# Inferring oxygen diffusivity and wall solubility from the depth limit for oxide-wall removal

## Problem

A high-oxygen Czochralski silicon wafer contains grown-in voids whose inner walls carry an oxide film. Its dissolved oxygen is initially uniform at $C_0=$ 10¹⁸ cm$^{-3}$. Pieces of the wafer are annealed at 1200 °C in argon or hydrogen, and oxygen leaves through the surface.

Two quantities are read for each anneal time $t$:

- **Front depth $z_f$.** Two pieces are compared, one taken out shortly before $t$ and one shortly after. At depths smaller than $z_f$ the remaining wall oxide is thinner in the later piece; at greater depths it is thicker.
- **Oxygen loss $Q$.** This is the integral of $C_0-C$ over depth, taken from a profile of dissolved oxygen. It counts atoms lost per unit area through one face.

The readings below are made for this exercise and rounded as data are.

| $t$ (s) | $z_f$ (µm) | $Q$ (cm$^{-2}$) |
|---|---|---|
| 3600 | 11.6 | 1.12 × 10¹⁵ |
| 7200 | 15.8 | 1.66 × 10¹⁵ |
| 14400 | 22.4 | 2.31 × 10¹⁵ |
| 28800 | 32.4 | 3.21 × 10¹⁵ |

The standard uncertainty is $\sigma_z=$ 0.5 µm for each depth and $\sigma_Q=$ 5 × 10¹³ cm$^{-2}$ for each loss. These errors are independent. In addition, the oxygen scale has a relative standard uncertainty $s_g=$ 0.03. It multiplies $C_0$ and all values of $Q$ by one common factor and is independent of the reading errors. Apart from this factor, $C_0$ is taken as known. The times are taken as free of error.

**Find** the oxygen diffusivity $D_O$ and the oxygen solubility $C_s$ at the void wall, with their uncertainties. Then find the shortest anneal that could give a void-free layer of 20 µm, and forecast the front in a wafer with less oxygen.

## Model and depth limit

The premises are:

1. The wafer is a half-space $z>0$ at constant temperature, with constant $D_O$.
2. The surface concentration is zero from $t=0$ on.
3. Uptake and release of oxygen by the walls leave the dissolved-oxygen field unchanged.
4. All walls have the same $C_s<C_0$. Their oxide grows where $C>C_s$ and dissolves where $C<C_s$.
5. A void can vanish only after its wall oxide has been removed.

The concentration obeys $\partial C/\partial t=D_O\,\partial^2C/\partial z^2$. With $\eta=z/(2\sqrt{D_Ot})$, try

$$C(z,t)=C_0\,\mathrm{erf}(\eta).$$

Both sides of the diffusion equation then equal $-C_0\,\eta\,e^{-\eta^2}/(\sqrt{\pi}\,t)$. The trial function vanishes at $z=0$ and tends to $C_0$ as $t\to0$ at any fixed $z>0$, so it is the required solution.

At fixed depth $C$ falls steadily with time. Each wall therefore passes once from growth to dissolution, when $C=C_s$. At time $t$ this change has reached the depth

$$z_f(t)=2\sqrt{D_Ot}\;\kappa,\qquad \kappa=\mathrm{erf}^{-1}\!\left(\frac{C_s}{C_0}\right).$$

Below this depth no wall has started to dissolve. By premise 5, the void-free depth cannot exceed $z_f(t)$. The formula gives an upper bound, because removing the oxide and then closing the void both take further time.

## Why the front depths alone are not enough

The front depths contain $D_O$ and $\kappa$ only through the product $\sqrt{D_O}\,\kappa$. If $D_O$ is doubled and $\kappa$ is divided by $\sqrt2$, every predicted depth stays the same. More anneal times on the same wafer cannot separate the two parameters.

The oxygen loss supplies the missing relation:

$$Q(t)=C_0\int_0^\infty[1-\mathrm{erf}(\eta)]\,dz
=2C_0\sqrt{D_Ot}\int_0^\infty\mathrm{erfc}(\eta)\,d\eta .$$

Integration by parts turns the last integral into

$$\frac{2}{\sqrt\pi}\int_0^\infty\eta\,e^{-\eta^2}d\eta=\frac1{\sqrt\pi}.$$

Hence

$$Q(t)=2C_0\sqrt{\frac{D_Ot}{\pi}},$$

which does not contain $C_s$.

## Reducing the data

Both quantities grow as $\sqrt t$. Take the shortest time, $t_r=$ 3600 s, as reference and set $w_i=\sqrt{t_i/t_r}$. The model becomes $z_i=A\,w_i$ and $Q_i=B\,w_i$, where $A$ and $B$ are the front depth and the loss at $t_r$.

Setting the derivative of $\sum_i(z_i-Aw_i)^2$ with respect to $A$ to zero, and doing the same for $B$, gives

$$A=\frac{\sum_i w_iz_i}{\sum_i w_i^2},\qquad B=\frac{\sum_i w_iQ_i}{\sum_i w_i^2}.$$

Independent errors add in quadrature, so

$$\sigma_A^2=\frac{\sum_i w_i^2\,\sigma_z^2}{\left(\sum_i w_i^2\right)^2}=\frac{\sigma_z^2}{\sum_i w_i^2},\qquad
\sigma_B^2=\frac{\sigma_Q^2}{\sum_i w_i^2}.$$

The data give:

- $A=$ 11.4 µm, with $\sigma_A=$ 0.13 µm
- $B=$ 1.14 × 10¹⁵ cm$^{-2}$, with $\sigma_B=$ 1.3 × 10¹³ cm$^{-2}$

The fitted values can be compared with the readings line by line:

| $t$ (s) | $Aw$ (µm) | $Bw$ (cm$^{-2}$) |
|---|---|---|
| 3600 | 11.4 | 1.14 × 10¹⁵ |
| 7200 | 16.1 | 1.62 × 10¹⁵ |
| 14400 | 22.7 | 2.29 × 10¹⁵ |
| 28800 | 32.1 | 3.24 × 10¹⁵ |

The sum of squared residuals, each divided by its standard uncertainty, is 1.2 for the depths and 1.4 for the losses. With four readings and one fitted slope, the expected value is $4-1=3$ in each case if the model and the stated errors hold. Both sums lie below it, so the scatter gives no sign of a departure from the $\sqrt t$ law.

## Solving for the parameters

The loss at $t_r$ gives the diffusivity:

$$D_O=\frac{\pi B^2}{4C_0^2\,t_r}.$$

It also gives $2\sqrt{D_Ot_r}=\sqrt\pi\,B/C_0$. Dividing $A$ by this length yields

$$\kappa=\frac{A\,C_0}{\sqrt\pi\,B},\qquad
C_s=C_0\,\mathrm{erf}\!\left(\frac{A\,C_0}{\sqrt\pi\,B}\right).$$

The results are:

- $D_O=$ 2.86 × 10⁻¹⁰ cm$^2$/s
- $\kappa=$ 0.560
- $C_s=$ 5.72 × 10¹⁷ cm$^{-3}$, or 0.572 of $C_0$

The required condition $C_s<C_0$ is met. These are the parameters of the made-up data set at 1200 °C.

## How the errors carry through

Write $r_A=\sigma_A/A$ and $r_B=\sigma_B/B$. All propagation below is to first order in the errors.

**Oxygen scale.** If the scale changes by a factor $g$, then $C_0\to gC_0$ and $B\to gB$. The ratio $B/C_0$ is unchanged, so $D_O$ and $\kappa$ are unchanged too, while $C_s\to gC_s$.

**Diffusivity.** Since $D_O\propto(B/C_0)^2$,

$$\frac{\sigma_D}{D_O}=2r_B.$$

**Wall solubility.** Differentiating $\ln\mathrm{erf}(\kappa)$ with respect to $\ln\kappa$ gives the sensitivity factor

$$G(\kappa)=\frac{2\kappa\,e^{-\kappa^2}}{\sqrt\pi\,\mathrm{erf}(\kappa)}.$$

Because $\delta\ln\kappa=\delta\ln A-\delta\ln B$ for the reading errors,

$$\delta\ln C_s=\delta\ln g+G(\kappa)\,(\delta\ln A-\delta\ln B),$$

where $\delta\ln B$ now stands for the reading error alone. The three contributions are independent, so

$$\left(\frac{\sigma_{C_s}}{C_s}\right)^2=s_g^2+G(\kappa)^2\,(r_A^2+r_B^2).$$

The factor $G$ is smaller than 1 for every $\kappa>0$. The reason is that $e^{-y^2}>e^{-\kappa^2}$ for $0\le y<\kappa$, so $\int_0^\kappa e^{-y^2}dy>\kappa e^{-\kappa^2}$. Relative reading errors are therefore reduced on their way to $C_s$. Here $G=$ 0.808, and the error budget is:

| Source | Contribution to $\sigma_{C_s}/C_s$ (%) |
|---|---|
| Oxygen scale, $s_g$ | 3.0 |
| Front depths, $G\,r_A$ | 0.92 |
| Oxygen losses, $G\,r_B$ | 0.91 |
| Combined in quadrature | 3.3 |

The scale contributes more than the two kinds of reading together. Repeating the anneals lowers $r_A$ and $r_B$, but it cannot bring the uncertainty of $C_s$ below $s_g$.

The inferred parameters with their standard uncertainties are:

- $D_O=$ (2.86 × 10⁻¹⁰ ± 6.4 × 10⁻¹²) cm$^2$/s
- $C_s=$ (5.72 × 10¹⁷ ± 1.9 × 10¹⁶) cm$^{-3}$

**Correlation.** An upward error in $B$ raises $D_O$ and lowers $C_s$. The covariance of $\ln D_O$ and $\ln C_s$ is $-2G\,r_B^2$. Dividing by the two standard deviations gives the correlation coefficient

$$\rho=-\frac{G\,r_B}{\sigma_{C_s}/C_s},$$

which is −0.28 here. It has to be kept when both parameters enter a forecast.

## Shortest possible anneal

For a void-free layer of depth $d=$ 20 µm in the same wafer, the front must at least have reached $d$. From $z_f=A\sqrt{t/t_r}$,

$$t\ \ge\ t_{\min}=t_r\left(\frac dA\right)^2,\qquad \frac{\sigma_{t_{\min}}}{t_{\min}}=2r_A.$$

This gives $t_{\min}=$ (1.12 × 10⁴ ± 250) s. The errors of $B$ and of the oxygen scale have dropped out, because the forecast uses only the measured slope of the front. An anneal of length $t_{\min}$ merely starts the dissolution of the wall oxide at depth $d$.

The step from the required depth $d$ to the shortest anneal $t_{\min}$ is shown on a plot of front depth against anneal time, for the wafer with $C_0=$ 10¹⁸ cm$^{-3}$ at 1200 °C. The fitted front, drawn with the four readings, crosses $d=$ 20 µm at $t_{\min}$. For any shorter anneal it lies at a smaller depth, so the void-free layer cannot yet reach $d$.

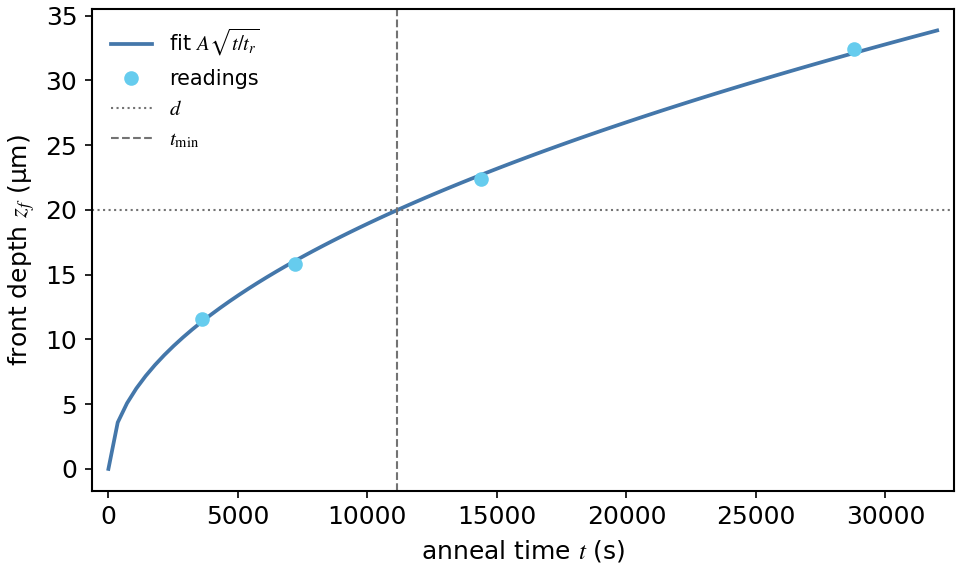

## Forecast for a wafer with less oxygen

Let a second wafer have $C_0'=$ 8 × 10¹⁷ cm$^{-3}$, read on the same oxygen scale, with the same $D_O$ and $C_s$. Its front lies at

$$z_f'=2\sqrt{D_Ot}\;\kappa',\qquad \mathrm{erf}(\kappa')=\frac{C_s}{C_0'}.$$

The formula needs $C_s<C_0'$, which holds here.

The scale factor cancels in $C_s/C_0'$. A relative change of this ratio changes $\kappa'$ by the same relative amount divided by $G'=G(\kappa')$. Therefore

$$\delta\ln z_f'=\delta\ln B+\frac{G}{G'}(\delta\ln A-\delta\ln B),$$

$$\left(\frac{\sigma_{z_f'}}{z_f'}\right)^2=\left(\frac{G}{G'}\right)^2r_A^2+\left(1-\frac{G}{G'}\right)^2r_B^2 .$$

For $t=$ 28800 s the result is $z_f'=$ (43.3 ± 0.60) µm, against 32.1 µm in the first wafer. The lower oxygen content moves the limit deeper.

Suppose instead that the quoted uncertainties of $D_O$ and $C_s$ were combined as if independent, with $C_0'$ treated as free of scale error. The uncertainty would come out as 2.2 µm. That is too large, because the calculation ignores both the shared error in $B$ and the shared oxygen scale. For such forecasts, store $A$, $B$ and their errors along with the two inferred parameters.